## Worked problem: the temperature window for removing nickel oxide as Ni(hfac)₂

### Problem

In a cycle of thermal atomic layer etching of nickel, an oxidation step converts the top of the metal to NiO. A dose of hexafluoroacetylacetone (Hhfac) of duration $t$ then removes the oxide by chelation,

$$\mathrm{NiO(s)+2\,Hhfac(g)\rightarrow Ni(hfac)_2(g)+H_2O(g)},$$

while decomposition of adsorbed ligand leaves fragments on the surface. Model the dose with three premises.

1. The temperature $T$ and the Hhfac pressure are uniform and constant. Removal is first order in the remaining fraction $\theta$ of the oxide, with rate constant $k_e$.
2. The gas maintains a constant ligand coverage on oxide and uncovered metal alike, so decomposition occurs at a constant rate $k_d$ per surface site. It consumes no oxide and does not alter $k_e$.
3. Both rates follow Arrhenius laws, $k_e=\nu_e e^{-E_e/k_BT}$ and $k_d=\nu_d e^{-E_d/k_BT}$. The barriers and prefactors are positive and independent of temperature, and the prefactors include the dependence on pressure and coverage.

A dose is acceptable if it leaves at most a fraction $\varepsilon$ of the oxide and if the mean number of decomposition events per site, $k_dt$, is at most $\varepsilon$, with $0<\varepsilon<1$. The window is the set of temperatures at which the dose is acceptable.

The kinetic parameters below are assumed, so the numerical results belong to this model surface.

| Channel | Assumed prefactor (s⁻¹) | Assumed barrier (eV) |
|---|---|---|
| Chelation and removal | 1.0 × 10¹⁰ | 1.00 |
| Ligand decomposition | 1.0 × 10¹³ | 1.70 |

Take $t$ = 2 s, $\varepsilon$ = 0.01 and $k_B$ = 8.617 × 10⁻⁵ eV/K.

(a) Derive the condition for a window to exist.

(b) Find the edges of the window and check its midpoint.

(c) Find the shortest dose that admits a window.

(d) Decide whether a window remains at the given $t$ when the tolerance is tightened to 0.0001.

### Solution

**(a) Existence.** Let $t'$ be the time since the start of the dose. Integrating $d\theta/dt'=-k_e\theta$ from $\theta(0)=1$ gives $\theta(t)=e^{-k_et}$. With $\Lambda=\ln(1/\varepsilon)>0$, the two requirements are

$$k_et\ge\Lambda,\qquad k_dt\le\varepsilon .$$

Inserting the Arrhenius laws and taking logarithms gives

$$\frac{E_e}{k_BT}\le L_e\equiv\ln\frac{\nu_et}{\Lambda},\qquad \frac{E_d}{k_BT}\ge L_d\equiv\ln\frac{\nu_dt}{\varepsilon}.$$

If $L_e\le0$, no temperature meets the removal requirement. If $L_d\le0$, every temperature meets the decomposition requirement. For $L_e>0$ and $L_d>0$, removal sets a lower bound and decomposition an upper bound:

$$T\ge T_{\rm lo}=\frac{E_e}{k_BL_e},\qquad T\le T_{\rm hi}=\frac{E_d}{k_BL_d}.\tag{1}$$

Their difference is

$$T_{\rm hi}-T_{\rm lo}=\frac{E_e}{k_BL_d}\left(\frac{E_d}{E_e}-\frac{L_d}{L_e}\right).$$

The factor before the bracket is positive. Under premises 1–3 and with both logarithms positive, a window therefore exists if and only if

$$\boxed{\frac{E_d}{E_e}\ge\frac{\ln(\nu_dt/\varepsilon)}{\ln\left[\nu_et/\ln(1/\varepsilon)\right]}}\tag{2}$$

At equality the window is a single temperature.

**(b) Edges.** The products $\nu_et$ = 2.0 × 10¹⁰ and $\nu_dt$ = 2.0 × 10¹³ are dimensionless. With $\Lambda$ = 4.605 they give $L_e$ = 22.19 and $L_d$ = 35.23, both positive. The barrier ratio $E_d/E_e$ = 1.70 exceeds $L_d/L_e$ = 1.588, so a window exists. At the given $E_e$, the smallest decomposition barrier that admits one is $E_eL_d/L_e$ = 1.59 eV.

Equation (1) gives

$T_{\rm lo}$ = 1.00 eV / (8.617 × 10⁻⁵ eV/K × 22.19) = 523 K,

$T_{\rm hi}$ = 1.70 eV / (8.617 × 10⁻⁵ eV/K × 35.23) = 560 K.

The window is 37 K wide. At its midpoint, 541 K, the rates are $k_e$ = 4.92 s⁻¹ and $k_d$ = 0.00150 s⁻¹. They give $\theta(t)$ = 5.4 × 10⁻⁵ and $k_dt$ = 0.0030, both below $\varepsilon$.

**(c) Shortest dose.** The difference of the two logarithms does not depend on $t$:

$$S\equiv L_d-L_e=\ln\frac{\nu_d\Lambda}{\nu_e\varepsilon}.$$

Here $S$ = 13.04 is positive, so $L_e>0$ implies $L_d>0$. With $r=E_d/E_e$, condition (2) becomes $(r-1)L_e\ge S$. Since $r>1$, this means $L_e\ge S/(r-1)$, or

$$t\ge t_{\min}=\frac{\Lambda}{\nu_e}\exp\!\left(\frac{S}{r-1}\right).\tag{3}$$

At $t=t_{\min}$, substituting $L_e=S/(r-1)$ into (1) shows that the two edges meet at

$$T^*=\frac{E_d-E_e}{k_BS}.\tag{4}$$

The data give $\Lambda/\nu_e$ = 4.61 × 10⁻¹⁰ s and $S/(r-1)$ = 18.63. Hence $t_{\min}$ = 0.0567 s and $T^*$ = 623 K.

Both logarithms increase with $t$, so both edges in (1) move to lower temperature as the dose lengthens. No dose of any duration is therefore acceptable above $T^*$.

**(d) Tighter tolerance.** For $\varepsilon$ = 0.0001 and $t$ = 2 s, the logarithms are $L_e$ = 21.50 and $L_d$ = 39.84. Their ratio $L_d/L_e$ = 1.853 exceeds the barrier ratio, so there is no window: removal requires at least 540 K, while decomposition permits at most 495 K.

With the new value $S$ = 18.34, equations (3) and (4) show that the window reopens when the dose is lengthened to 220 s, at a temperature of 443 K.

The plot below shows the two edges from (1) against the dose duration for both tolerances, with the assumed barriers and prefactors held fixed. Each pair of curves crosses at its own $t_{\min}$ and $T^*$, and the window is the gap to the right of the crossing, where $T_{\rm hi}$ lies above $T_{\rm lo}$. Tightening $\varepsilon$ from 0.01 to 0.0001 lowers $T_{\rm hi}$ more than it raises $T_{\rm lo}$ and moves the crossing from 0.0567 s to 220 s, well past the given dose of 2 s.

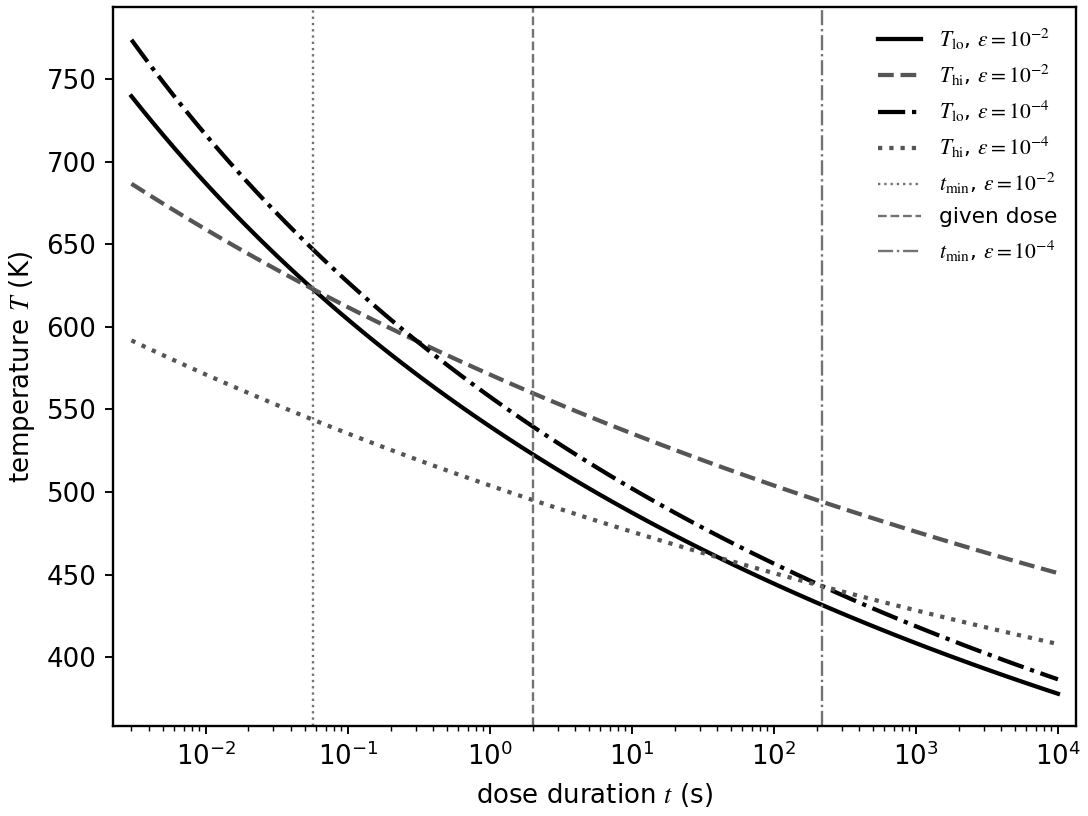

